Shear-lag load on the outermost bump of a flip chip

Student: The die and the interposer are both silicon. Their expansion mismatch is zero, so the outermost bump carries no thermal load.

Lecturer: A bump is sheared when its two ends move by different amounts. What drives that is a difference in free thermal strain, and it can come from temperature as well as from material. Write d for the die and i for the interposer. Let T₀ be the common temperature at which the joined parts are free of stress. With constant expansion coefficients α the free strains are

e_d = α_d (T_d − T₀), e_i = α_i (T_i − T₀), Δe = e_d − e_i.

If both parts have the same α, then

Δe = α (T_d − T_i).

T₀ has dropped out, and Δe is nonzero whenever the two temperatures differ.

Student: Then state what else you assume, so that I can object.

Lecturer: These are the premises.

(a) Take a strip one bump row wide, with x along the row and the die ending at x = ±L. The interposer may extend further. Each part has a uniform temperature.
(b) Frictionless normal forces keep both parts flat. The displacements u_d(x) and u_i(x) are uniform through each thickness h_d and h_i.
(c) The parts are linear elastic at small strain and stressed along x alone. The in-plane modulus E is therefore Young's modulus along x.
(d) The bumps sit on a square grid of pitch p, and each has shear stiffness K. They are smeared into a stiffness per area k = K/p².
(e) No tangential force acts other than that of the bumps.

Student: Why not the biaxial modulus? A die is a plate.

Lecturer: Premise (c) sets the lateral stress to zero. Hooke's law for uniaxial stress then contains Young's modulus. A biaxial modulus would belong to equal stresses along both in-plane directions, which is a different premise.

Now define the slip δ = u_d − u_i. The die pushes the bump tops in the +x direction with the shear stress

τ = k δ. (1)

By reaction the die feels −τ and the interposer feels +τ. Let N be the tensile force per width in each part. The force balance on a slice of length dx is

die: N_d(x + dx) − N_d(x) − τ dx = 0, so dN_d/dx = τ,
interposer: N_i(x + dx) − N_i(x) + τ dx = 0, so dN_i/dx = −τ. (2)

Student: Keeping the parts flat takes forces too. Where are they?

Lecturer: They are normal to the parts and frictionless, so they have no x component and do not enter (2). They balance the bending moments.

The total strain is the free strain plus the elastic strain:

du_d/dx = e_d + N_d/(E_d h_d),
du_i/dx = e_i + N_i/(E_i h_i). (3)

Subtract the second line from the first:

dδ/dx = Δe + N_d/(E_d h_d) − N_i/(E_i h_i). (4)

Differentiate once more. Δe is constant along x, and (2) supplies the derivatives of the forces:

d²δ/dx² = S τ, with S = 1/(E_d h_d) + 1/(E_i h_i).

Both terms of S are positive because the two forces change in opposite directions. Inserting (1) gives

d²δ/dx² = β² δ, with β² = k S. (5)

Student: The temperature difference has vanished from your equation.

Lecturer: It returns through the ends. The die is free at x = ±L, so N_d = 0 there. If the interposer extends further, its overhang carries no tangential load. N_i is then constant along the overhang and zero at its free end, hence N_i = 0 at x = ±L as well. Equation (4) becomes

dδ/dx = Δe at x = L and at x = −L. (6)

The general solution of (5) is δ = A sinh(βx) + B cosh(βx). Conditions (6) read

β A cosh(βL) + β B sinh(βL) = Δe,
β A cosh(βL) − β B sinh(βL) = Δe.

Their difference gives B = 0, since sinh(βL) > 0. Their sum gives A = Δe/[β cosh(βL)]. With (1),

τ(x) = k Δe sinh(βx) / [β cosh(βL)]. (7)

For Δe > 0 the stress rises steadily from zero at the centre to the edge value

τ(L) = (k Δe/β) tanh(βL). (8)

Student: So a longer die gives a larger edge stress, without limit.

Lecturer: Larger, yes, but with a limit. As βL grows, tanh(βL) tends to 1 and

τ(L) → k Δe/β = Δe √(k/S). (9)

To see why, integrate (2) from the centre to the free end:

N_d(0) = −∫₀ᴸ τ dx = −(Δe/S) [1 − 1/cosh(βL)].

For large βL this tends to −Δe/S. Put that force into (4), with N_i = −N_d, and dδ/dx vanishes: the two parts strain equally at the centre. Extra length there adds no slip, so it adds nothing to the edge.

Student: Softer bumps should help, then.

Lecturer: They lower the edge stress, but by (9) the saturated value goes as the square root of k. Halving k divides it by √2, at fixed S and Δe.

Student: You promised the load on a bump. The outermost bump is not at x = L, and it has a finite cell.

Lecturer: Assign it the smeared stress on its own cell, which has width p and runs from L − p to L:

F = p ∫ τ dx, taken from L − p to L.

The integral of sinh(βx) is cosh(βx)/β, and k = K/p², so

F = [K Δe/(β² p)] [1 − cosh(β(L − p))/cosh(βL)]. (10)

Because τ increases with x, F is smaller than p² τ(L). For βL → ∞ at fixed βp, the ratio of the hyperbolic cosines tends to exp(−βp), and

F → [K Δe/(β² p)] [1 − exp(−βp)].

Student: I would have done it in one line. The free slip at distance x is Δe x, and the bump centre lies at L − p/2, so F = K Δe (L − p/2).

Lecturer: That line lets both parts expand as if the bumps did not push back. Compare it with (7). For y > 0, tanh y < y, so sinh(βx) < βx cosh(βx) ≤ βx cosh(βL) for 0 < x ≤ L. Hence τ(x) < k Δe x. Integrating over the outer cell, with L ≥ p, shows that your estimate lies above (10) for every positive Δe.

Student: Show me by how much, for silicon on silicon.

Lecturer: First we need E. Let the row run along [110] of both crystals. A uniaxial stress σ along [110] has the cube-axis components σ₁₁ = σ₂₂ = σ₁₂ = σ/2 and σ₃₃ = 0. Symmetry gives ε₁₁ = ε₂₂, and Hooke's law reads

(C11 + C12) ε₁₁ + C12 ε₃₃ = σ/2,
2 C12 ε₁₁ + C11 ε₃₃ = 0,
2 C44 ε₁₂ = σ/2.

Eliminate ε₃₃ to find ε₁₁. The strain along [110] is ε₁₁ + ε₁₂, and dividing it by σ gives

1/E = C11/[2 (C11 − C12)(C11 + 2 C12)] + 1/(4 C44).

The compiled values (Oses, 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa, so E = 169 GPa. The compiled expansion coefficient (Kaye and Laby Online) is 2.6 ppm/K, listed for 293 K. We hold all four constant over the temperatures used here.

The die is at 360 K and the interposer at 330 K. The die is 0.3 mm thick, the interposer 0.1 mm. The half-length is L = 5 mm and the pitch p = 0.1 mm. For the bump we take an assumed shear stiffness K = 5 × 10⁵ N/m, so the loads below belong to this model.

The steps are:

Δe = α (T_d − T_i) = 7.80 × 10⁻⁵
k = K/p² = 5.00 × 10¹³ N/m³
S = 7.89 × 10⁻⁸ m/N
1/β = 0.503 mm, and βL = 9.93
τ(L) = 1.96 MPa

The edge stress is saturated here: 1 − tanh(βL) is 4.7 × 10⁻⁹.

Equation (10) then gives the load on the outermost bump:

F = 0.0178 N.

Your one-line estimate gives 0.193 N, which is 10.8 times as much. Both parts are silicon, and the temperature difference alone produces the load. The hotter die pushes the bump tops outward.

Your one-line estimate is compared here with equation (10) as the half-length L varies, at fixed p = 0.1 mm, K = 5 × 10⁵ N/m, Δe = 7.80 × 10⁻⁵ and 1/β = 0.503 mm. The two nearly coincide for the shortest dies and separate as L approaches 1/β. For longer dies your estimate keeps rising, while the load from (10) levels off.

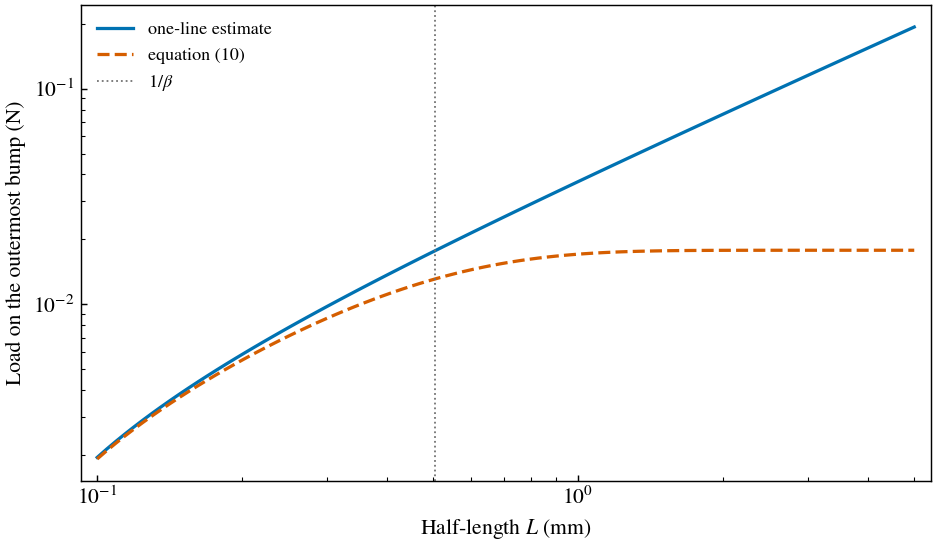

